\textbf{Lecturer:} For an oscillator of mass $m$ and angular frequency $\omega$, the eigenstate $n=0,1,2,\dots$ has the Wigner function
\begin{equation}
W_n=\frac{(-1)^n}{\pi\hbar}\,e^{-2H/\hbar\omega}\,L_n\!\left(\frac{4H}{\hbar\omega}\right),\qquad H=\frac{p^2}{2m}+\frac{m\omega^2x^2}{2}.
\end{equation}
The Laguerre polynomial $L_n$ has $n$ simple positive zeros, so $W_n$ has $n$ nodal rings. The assumption I want to drop is that the potential is harmonic.

\textbf{Student:} Why should that matter? An eigenstate has a sharp energy, so its Wigner function must depend on $H$ alone, whatever the potential.

\textbf{Lecturer:} Let's test that. Set $\ell=\sqrt{\hbar/m\omega}$, $q=x/\ell$, $k=p\ell/\hbar$ and $w=\hbar W$. For a real wave function the convention is
\begin{equation}
w(q,k)=\frac1\pi\int_{-\infty}^{\infty}\psi(q-y)\,\psi(q+y)\,e^{2iky}\,dy .
\end{equation}
Under this integral, acting with the position operator on the left factor gives $q-y$, which is $q+\tfrac i2\partial_k$ acting on $w$. An integration by parts turns the momentum operator into $k-\tfrac i2\partial_q$. With energies in units of $\hbar\omega$, the harmonic eigenvalue equation becomes
\begin{equation}
\tfrac12\left[\left(k-\tfrac i2\partial_q\right)^2+\left(q+\tfrac i2\partial_k\right)^2\right]w=\left(n+\tfrac12\right)w .
\end{equation}
Since $w$ is real, the imaginary part reads $(k\partial_q-q\partial_k)w=0$. This is where harmonicity enters: the operator generates rotations, so $w$ depends on $r^2=q^2+k^2=2H/\hbar\omega$ alone. With $z=2r^2$ and $w=e^{-z/2}L(z)$, the real part becomes
\begin{equation}
zL''+(1-z)L'+nL=0 .
\end{equation}
Its solution that is regular at $z=0$ and gives a normalisable $w$ is $L_n$. Normalisation over the $(q,k)$ plane fixes the prefactor $(-1)^n/\pi$.

\textbf{Student:} And a different potential just replaces the circles by its own energy contours.

\textbf{Lecturer:} Take a hydrogen atom in an octahedral site of a palladium contact layer, as a model with the metal atoms held fixed. Inversion symmetry of the site removes odd powers of the displacement. I also assume that the three cube axes separate and take a product eigenstate, so the full Wigner function is a product and we can follow one factor:
\begin{equation}
V=\tfrac12m\omega^2x^2+\lambda x^4,\qquad g=\frac{\lambda\ell^4}{\hbar\omega},\qquad \lambda>0 .
\end{equation}
The scaled potential is $\tfrac12q^2+gq^4$. Replacing $q$ by $q+\tfrac i2\partial_k$ in the quartic term changes the imaginary part to
\begin{equation}
k\,\partial_qw-(q+4gq^3)\,\partial_kw+g\,q\,\partial_k^3w=0 .
\end{equation}
Now insert your guess $w=F(h)$, with $h=\tfrac12k^2+\tfrac12q^2+gq^4$. The first two terms cancel, and what remains is
\begin{equation}
g\,q\,k\left[3F''(h)+k^2F'''(h)\right]=0 .
\end{equation}
On one contour $h$ is fixed while $k^2$ varies, so $F''=0$. Then $F$ is linear in $h$ and cannot be normalised. No function of the energy alone works.

\textbf{Student:} All right, then show me the correction. And please use a state that has a ring.

\textbf{Lecturer:} Then $n=1$. Let $\phi\propto q\,e^{-q^2/2}$ be the normalised harmonic state and write $\psi=\phi\,(1+gf)$. The first-order energy is $g\langle q^4\rangle=\tfrac{15}{4}g$, and the Schr\"odinger equation at order $g$ gives
\begin{equation}
-\tfrac12f''+\left(q-\tfrac1q\right)f'=\tfrac{15}{4}-q^4 .
\end{equation}
A polynomial $f=aq^4+bq^2+c$ solves it with $a=-\tfrac14$ and $b=-\tfrac54$. Normalisation requires $\langle f\rangle=0$, so $c=\tfrac{45}{16}$.

At order $g$ the Wigner integral contains $f(q-y)+f(q+y)$. Multiplied by the factor $2(q^2-y^2)$ from the two harmonic functions, it becomes
\begin{equation}
\tfrac{45}{4}(q^2-y^2)-5(q^4-y^4)-(q^6+5q^4y^2-5q^2y^4-y^6).
\end{equation}
The sign in front of $y$ in the phase does not matter, because this polynomial is even in $y$. The Gaussian integral with weight $e^{-y^2+2iky}$, divided by $\sqrt\pi\,e^{-k^2}$, replaces the powers by
\begin{equation}
\begin{aligned}
y^2&\to\tfrac12-k^2,\qquad y^4\to\tfrac34-3k^2+k^4,\\
y^6&\to\tfrac{15}{8}-\tfrac{45}{4}k^2+\tfrac{15}{2}k^4-k^6 .
\end{aligned}
\end{equation}
With $q=r\cos\theta$ and $k=r\sin\theta$, collecting terms gives
\begin{equation}
\begin{aligned}
w=\frac{e^{-r^2}}{\pi}\Big\{&2r^2-1+g\big[(15r^2-10r^4)\cos2\theta\\
&+(\tfrac52r^4-r^6)\cos4\theta\big]\Big\}+O(g^2).
\end{aligned}
\end{equation}

\textbf{Student:} The bracket vanishes at $r=0$. Surely a stiffer potential changes the centre at second order?

\textbf{Lecturer:} It doesn't, at any order. At the origin the integral is $\int\psi(-y)\psi(y)\,dy$. In this even, confining potential the $n$th state has parity $(-1)^n$, so
\begin{equation}
W_n(0,0)=\frac{(-1)^n}{\pi\hbar}
\end{equation}
survives the loss of harmonicity.

\textbf{Student:} Then the ring must simply shrink, since the walls are steeper.

\textbf{Lecturer:} Put $r^2=\tfrac12$ into the correction. The bracket equals $5\cos2\theta+\tfrac12\cos4\theta$, so the zero moves to
\begin{equation}
r(\theta)=\frac1{\sqrt2}\left[1-\frac g2\left(5\cos2\theta+\tfrac12\cos4\theta\right)\right]+O(g^2).
\end{equation}
On the position axis the relative shift is $-\tfrac{11}{4}g$; on the momentum axis it is $+\tfrac94g$. The ring is squeezed in position and stretched in momentum, and its radius averaged over $\theta$ is unchanged at first order.

\textbf{Student:} Is that balance an accident of $n=1$?

\textbf{Lecturer:} No. The operator $q^4$ mixes state $n$ with states $s=n\pm2$ and $s=n\pm4$, where these exist. The commutator of the harmonic Hamiltonian with $|s\rangle\langle n|$ is $(s-n)|s\rangle\langle n|$, which in phase space reads
\begin{equation}
i\,\partial_\theta w_{sn}=(s-n)\,w_{sn}\quad\Rightarrow\quad w_{sn}=R_{sn}(r)\,e^{-i(s-n)\theta}.
\end{equation}
Adding the conjugate term leaves $\cos2\theta$ and $\cos4\theta$. Both average to zero on a circle, for every $n$.

\textbf{Student:} Now the size. A formula with an unknown $g$ convinces nobody.

\textbf{Lecturer:} The mass is 1.008 amu. I assume a quantum $\hbar\omega$ of 60 meV and a quartic coefficient $\lambda$ of 200 meV/\AA$^4$, so the results belong to the model. They give $\ell$ = 0.263 \AA{} and $g$ = 0.0159. The harmonic ring crosses the position axis at 0.186 \AA. To first order, the quartic term moves this crossing inward by 4.38\%, or 0.00814 \AA, and the crossing on the momentum axis outward by 3.58\%.

In which directions does the quartic term pull the ring inward, and in which does it push it outward? For $n=1$ and $g$ = 0.0159, the plot shows the first-order relative shift of the radius $r(\theta)$ against the angle $\theta$ in the $(q,k)$ plane, measured from the position axis. The ring lies inside the harmonic one around the position axis and outside it around the momentum axis, and over a full turn the two parts cancel.

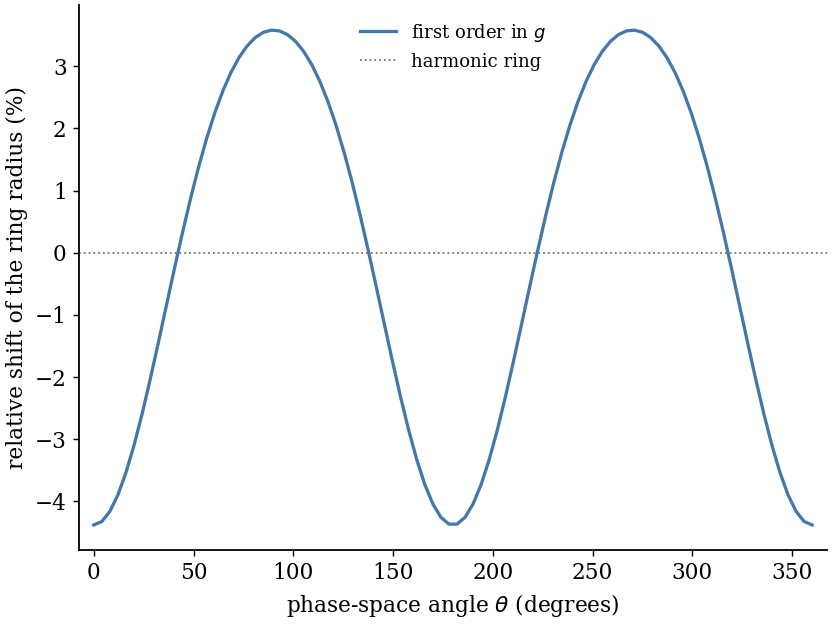

\textbf{Student:} So at the old crossing on the position axis, $W_1$ is no longer zero?

\textbf{Lecturer:} Right. There the first-order value is $\tfrac{11}{2}g\,e^{-1/2}/(\pi\hbar)$, which is positive and equals 5.31\% of $|W_1(0,0)|$.